# Threshold solids fraction for discontinuous shear thickening

A ceria slurry carries abrasive particles coated with a polyelectrolyte layer. In the model used here the layer keeps two particles apart until they are pressed together hard enough, and a contact that has been pressed through the layer is frictional. The question is: above which solids fraction does the stress jump when the shear rate is raised smoothly?

You will derive the answer twice. At each **Predict** line, cover the text below it and commit to an answer first.

## The model and its conventions

The solids fraction $\phi$ is a volume fraction. The flow is steady, homogeneous simple shear with shear stress $s>0$ and shear rate $\dot\gamma=s/\eta$. The Wyart–Cates model has three ingredients.

1. The fraction of contacts that are frictional is
$$f(s)=e^{-s^*/s},$$
where $s^*$ is the onset stress set by the layer.

2. The jamming fraction moves linearly with $f$, from $\phi_0$ (no frictional contacts) to $\phi_m$ (all contacts frictional):
$$\phi_J(s)=\phi_0-\Delta\,f(s),\qquad \Delta=\phi_0-\phi_m>0 .$$

3. Where $\phi<\phi_J(s)$ the slurry flows with viscosity
$$\eta=\frac{A}{(\phi_J(s)-\phi)^2},$$
with $A$ a constant. Where $\phi\ge\phi_J(s)$ it does not flow.

The flow curve at fixed $\phi$ is therefore
$$\dot\gamma(s)=\frac{s\,(\phi_J(s)-\phi)^2}{A}. \tag{1}$$

Two reduced variables keep the algebra short:
$$x=\frac{s^*}{s},\qquad \delta=\frac{\phi_0-\phi}{\Delta}.$$
Large stress means small $x$, and a more concentrated slurry has a smaller $\delta$. The distance to jamming becomes
$$\phi_J-\phi=\Delta\,(\delta-e^{-x}). \tag{2}$$

**Definition.** Thickening is *discontinuous* at a given $\phi<\phi_0$ if $\dot\gamma(s)$ decreases over some range of stress in the flowing region. The threshold $\phi_c$ is the fraction above which this happens and below which it does not.

Why does a decreasing range imply a jump? The rate rises from zero at small stress, reaches a local maximum and then falls. If you raise the imposed rate past that maximum, the low-stress branch has ended, and the stress cannot continue smoothly from it.

The result to be proved is
$$\boxed{\phi_c=\phi_0-2e^{-1/2}(\phi_0-\phi_m),\qquad s_c=2s^*}$$
where $s_c$ is the stress at which the decreasing range is born. A threshold at positive solids fraction requires $\phi_0>2e^{-1/2}\Delta$, which is taken as a premise.

## First derivation: the slope of the flow curve

Here you hold $\phi$ fixed, treat the stress as the independent variable, and ask for the sign of $d\dot\gamma/ds$.

### Step 1: differentiate

**Predict.** The factor $s$ in (1) grows with stress. What does the factor $(\phi_J-\phi)^2$ do, and which of the two produces a decreasing rate?

The second factor shrinks, because $\phi_J$ falls as contacts become frictional. A decreasing rate needs the second factor to win. The product rule gives
$$\frac{d\dot\gamma}{ds}=\frac{\phi_J-\phi}{A}\left[(\phi_J-\phi)+2s\frac{d\phi_J}{ds}\right].$$
From $f=e^{-s^*/s}$,
$$s\frac{d\phi_J}{ds}=-\Delta\,\frac{s^*}{s}\,e^{-s^*/s}=-\Delta\,x e^{-x}.$$
Insert this and (2):
$$\frac{d\dot\gamma}{ds}=\frac{\Delta(\phi_J-\phi)}{A}\,\bigl[\delta-h(x)\bigr],\qquad h(x)=(1+2x)e^{-x}. \tag{3}$$

The prefactor is positive wherever the slurry flows. The sign of the slope is the sign of $\delta-h(x)$.

### Step 2: find the most dangerous stress

**Predict.** You want the most dilute slurry that can still show a decreasing range. Dilute means large $\delta$. Should you look for the minimum or the maximum of $h$?

A decreasing range needs $h(x)>\delta$ somewhere. The largest $\delta$ for which this can be met is set by the maximum of $h$. Its derivative is
$$h'(x)=2e^{-x}-(1+2x)e^{-x}=(1-2x)e^{-x}.$$
So $h$ rises from $h(0)=1$ up to $x=1/2$ and falls afterwards towards zero. Its maximum is
$$h(1/2)=2e^{-1/2}.$$

### Step 3: check both sides of the threshold

**Dilute side, $\delta>2e^{-1/2}$.** Then $\delta-h(x)>0$ for every $x$, and the rate rises with stress throughout. There is no jump.

**At the threshold, $\delta=2e^{-1/2}$.** The slope vanishes at the single point $x=1/2$ and is positive elsewhere. The rate still increases strictly, with one horizontal point when $\dot\gamma$ is plotted against $s$.

**Concentrated side, $1<\delta<2e^{-1/2}$.** At $x=1/2$ the bracket in (3) is negative. The slurry does flow there, because $\delta>1>e^{-1/2}$. A decreasing range exists.

**Predict.** For $0<\delta\le1$ the slurry has $\phi\ge\phi_m$. Could the decreasing range disappear again?

It does not. For $\delta<1$, approach the jamming point $x_J=\ln(1/\delta)$ from larger $x$, that is, from lower stress. There $e^{-x}\to\delta$, so
$$\delta-h(x)\to-2x_J\delta<0 .$$
For $\delta=1$, any small positive $x$ has $h(x)>1=\delta$, and the slurry flows there because $e^{-x}<1$. The slope is negative in both cases.

The threshold is therefore $\delta_c=2e^{-1/2}$, reached at $x=1/2$. Undoing the reduced variables gives $\phi_c=\phi_0-2e^{-1/2}\Delta$ and $s_c=2s^*$. This completes the first derivation.

## Second derivation: counting states with a straight line

Now forget the slope of the flow curve. Fix the shear rate instead, and count how many stresses are compatible with it. If one rate admits three stresses, the rate cannot be a steadily increasing function of stress; if each rate admits one stress, it has no decreasing range.

For this argument take $\delta>1$, that is $\phi<\phi_m$, so that the slurry flows at every stress. This region contains the threshold, since $(2e^{-1/2})^2=4/e>1$.

### Step 1: turn the flow curve into a line

Take the positive square root of (1):
$$\phi_J-\phi=\sqrt{\frac{A\dot\gamma}{s}} .$$

**Predict.** The right side is proportional to $s^{-1/2}$. Which variable would make it a straight line?

Choose $u=\sqrt{s^*/s}$, so that $x=u^2$. With (2) the equation becomes
$$e^{-u^2}=\delta-k u,\qquad k=\frac{1}{\Delta}\sqrt{\frac{A\dot\gamma}{s^*}}>0. \tag{4}$$

The left side is a fixed Gaussian curve $g(u)=e^{-u^2}$. The right side is a straight line $\ell(u)$ that starts at height $\delta$ on the vertical axis and descends with steepness $k$. The solids fraction sets the height of the starting point, and the shear rate sets the steepness. Each crossing at $u>0$ is one steady state.

### Step 2: locate the bend of the Gaussian

**Predict.** A line can cross a curve three times only if the curve bends both ways. Where does the Gaussian change its bending?

The second derivative is
$$g''(u)=(4u^2-2)e^{-u^2}.$$
The curve is strictly concave for $0\le u<u_i$ and strictly convex for $u>u_i$, with
$$u_i=\frac{1}{\sqrt2},\qquad g(u_i)=e^{-1/2},\qquad g'(u_i)=-\sqrt2\,e^{-1/2}.$$
The tangent at this inflection point is
$$T(u)=e^{-1/2}\,(2-\sqrt2\,u).$$
It meets the vertical axis at $T(0)=2e^{-1/2}$. By concavity the Gaussian lies below $T$ for $0\le u<u_i$, and by convexity it lies above $T$ for $u>u_i$.

**Predict.** Lines start at height $\delta$. What should happen when $\delta$ passes the height $T(0)$?

The claim is that lines starting at or above $T(0)$ cross once, whatever their steepness, while below $T(0)$ some line crosses three times.

### Step 3: one crossing when $\delta\ge2e^{-1/2}$

Let $D(u)=g(u)-\ell(u)$. It satisfies $D(0)=1-\delta<0$, and $D\to+\infty$ as $u\to\infty$. Adding a straight line does not change bending, so $D$ is concave before $u_i$ and convex after it. The difference $\ell-T$ is itself a straight line, and it is not negative at $u=0$. Three cases cover everything.

- **$D(u_i)>0$.** Then $\ell<T$ at $u_i$. Since $\ell-T$ started at or above zero, it keeps falling and stays negative beyond $u_i$. There $g>T>\ell$, so no crossing occurs. Before $u_i$, the concave function $D$ goes from a negative to a positive value, which gives exactly one zero.

- **$D(u_i)<0$.** Then $\ell>T$ at $u_i$, and $\ell\ge T$ at zero, so $\ell\ge T>g$ for $0\le u<u_i$. No crossing occurs there. Beyond $u_i$, the convex function $D$ goes from a negative value to $+\infty$, which gives exactly one zero.

- **$D(u_i)=0$.** Then $\ell-T$ vanishes at $u_i$ and is not negative at zero, so $\ell\ge T$ before $u_i$ and $\ell\le T$ after it. Hence $g<T\le\ell$ before, and $g>T\ge\ell$ after. The single crossing is $u_i$ itself.

Each shear rate therefore has exactly one stress. A continuous flow curve that starts from zero rate and takes each positive rate once is strictly increasing, so there is no decreasing range.

### Step 4: three crossings when $1<\delta<2e^{-1/2}$

**Predict.** You need to exhibit one line that crosses three times. Through which point of the Gaussian would you draw it?

Draw it through the inflection point. Its steepness is
$$k_i=\frac{\delta-e^{-1/2}}{u_i}=\sqrt2\,(\delta-e^{-1/2}), \tag{5}$$
which is positive and smaller than $\sqrt2\,e^{-1/2}$, the steepness of the Gaussian at that point. The Gaussian therefore passes from above the line to below it: $D>0$ just before $u_i$ and $D<0$ just after.

Combine this with the ends. Since $D(0)<0$, there is a crossing between $0$ and $u_i$. Since $D\to+\infty$, there is another beyond $u_i$. With $u_i$ itself, that makes at least three steady stresses at one shear rate. The flow curve must then decrease somewhere.

The change happens at $\delta_c=2e^{-1/2}$. As $\delta$ rises to this value, the line (5) turns into the inflection tangent, and by Step 3 its crossings have merged at $u_i$. The stress there is $s_c=s^*/u_i^2=2s^*$. Both parts of the result are recovered.

## A worked model slurry

All material parameters in this section are assumed, so the numbers belong to the model slurry. Take assumed jamming fractions $\phi_0=$ 0.64 and $\phi_m=$ 0.56. Let the layer give way at an assumed normal force $F^*=$ 5 × 10⁻¹⁰ N between particles of assumed diameter $d=$ 100 nm, and adopt the assumed relation
$$s^*=\frac{F^*}{d^2}.$$
Take an assumed viscosity constant $A=$ 5 × 10⁻⁴ Pa s.

The onset stress is $s^*=$ 50000 Pa. The result then gives

- threshold solids fraction: $\phi_c=$ 0.543;
- stress at the threshold: $s_c=$ 1.00 × 10⁵ Pa.

**Predict.** Which shear rate belongs to this point?

At $x=1/2$ and $\delta=2e^{-1/2}$, equation (2) gives $\phi_J-\phi_c=\Delta e^{-1/2}$. Equation (1) then yields
$$\dot\gamma_c=\frac{2s^*\Delta^2}{eA},$$
which is 4.71 × 10⁵ s$^{-1}$ here.

### Test the threshold from both sides

A useful measure is the logarithmic slope of the viscosity,
$$\beta=\frac{d\ln\eta}{d\ln s}=\frac{2xe^{-x}}{\delta-e^{-x}} .$$
Since $\dot\gamma=s/\eta$, we have $d\ln\dot\gamma/d\ln s=1-\beta$. The rate decreases where $\beta>1$. The table gives the largest $\beta$ over all stresses.

| Solids fraction $\phi$ | $\delta$ | Largest $\beta$ | Thickening |
|---|---|---|---|
| 0.53 | 1.375 | 0.797 | continuous |
| 0.543 | 1.213 | 1 | threshold |
| 0.55 | 1.125 | 1.18 | discontinuous |

For $\phi=$ 0.55, solving $h(x)=\delta$ shows that the rate decreases between stresses of 5.32 × 10⁴ Pa and 3.12 × 10⁵ Pa. The rate has its local maximum of 3.67 × 10⁵ s$^{-1}$ at the lower of these stresses and its local minimum of 2.98 × 10⁵ s$^{-1}$ at the higher.

The line (5) lets you see the three states directly. It corresponds to a rate of 3.44 × 10⁵ s$^{-1}$, which lies between the two extremes. The stresses compatible with it are 3.23 × 10⁴ Pa, 1.00 × 10⁵ Pa and 7.46 × 10⁵ Pa. Because the rate is the same, the viscosities of the outer two states differ by the ratio of their stresses, a factor of 23.1.

Whereas the flow curve at $\phi=$ 0.55 falls over a range of stress, the one at $\phi=$ 0.53 rises throughout, and the one at $\phi_c$ rises with a single horizontal point at $s_c$. All three are plotted from (1) with the model slurry's $\phi_0$, $\phi_m$, $s^*$ and $A$ held fixed. The horizontal line marks the rate of 3.44 × 10⁵ s$^{-1}$, which meets the most concentrated slurry's curve three times and each of the others once.

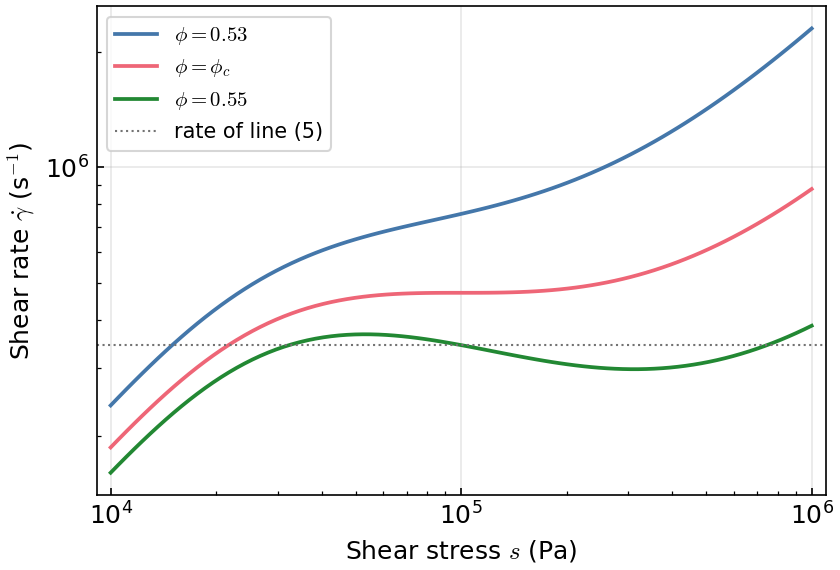

### What does the layer control?

**Predict.** A different layer doubles $F^*$ and leaves $d$, $\phi_0$, $\phi_m$ and $A$ unchanged. What happens to $\phi_c$, $s_c$ and $\dot\gamma_c$?

The fraction $\phi_c$ does not contain $s^*$, so it stays put. Both $s_c$ and $\dot\gamma_c$ are proportional to $s^*$, so both double. In this model the layer strength decides *when* the slurry thickens, while the two jamming fractions decide *whether* it does so discontinuously.

**Predict.** Suppose instead that $\phi_m$ rises by a small amount at fixed $\phi_0$. Does $\phi_c$ rise by less, the same or more?

Rewrite the result as
$$\phi_c=2e^{-1/2}\phi_m-(2e^{-1/2}-1)\phi_0 .$$
The coefficient of $\phi_m$ is 1.21, so $\phi_c$ rises by more. The same form shows that $\phi_c<\phi_m$: at the threshold the slurry still flows when all its contacts are frictional.

## Try it yourself: another viscosity exponent

Replace the exponent 2 in the viscosity law by a number $n>1$, so that $\eta=A(\phi_J-\phi)^{-n}$. Find the threshold before reading on.

The rate is now $s(\phi_J-\phi)^n/A$. Setting its stress derivative to zero gives $\phi_J-\phi=n\Delta xe^{-x}$, hence
$$\delta=(1+nx)e^{-x}.$$
The derivative of the right side is $(n-1-nx)e^{-x}$, so the maximum lies at $x=(n-1)/n$. The threshold is
$$\phi_c=\phi_0-n\,e^{-(n-1)/n}\,\Delta,\qquad s_c=\frac{n}{n-1}\,s^* .$$
For $n=2$ this returns the boxed result.

## What each route assumes

**Both routes** assume steady homogeneous shear, the exponential $f(s)$, the linear interpolation of $\phi_J$, the inverse-square viscosity with constant $A$, and $\phi_0>\phi_m$.

**The slope route** fixes $\phi$ and varies the stress. It assumes that the flow curve is differentiable and identifies discontinuous thickening with a negative slope. It needs the maximum of $h(x)$, and it covers every $\phi<\phi_0$, including slurries that jam at high stress.

**The line route** fixes the shear rate and counts stresses. It never differentiates the flow curve. It assumes continuity, $\phi<\phi_m$, and a Gaussian with one change of bending. The inverse-square law enters through the variable $u\propto s^{-1/2}$, which turns the condition of fixed rate into a straight line.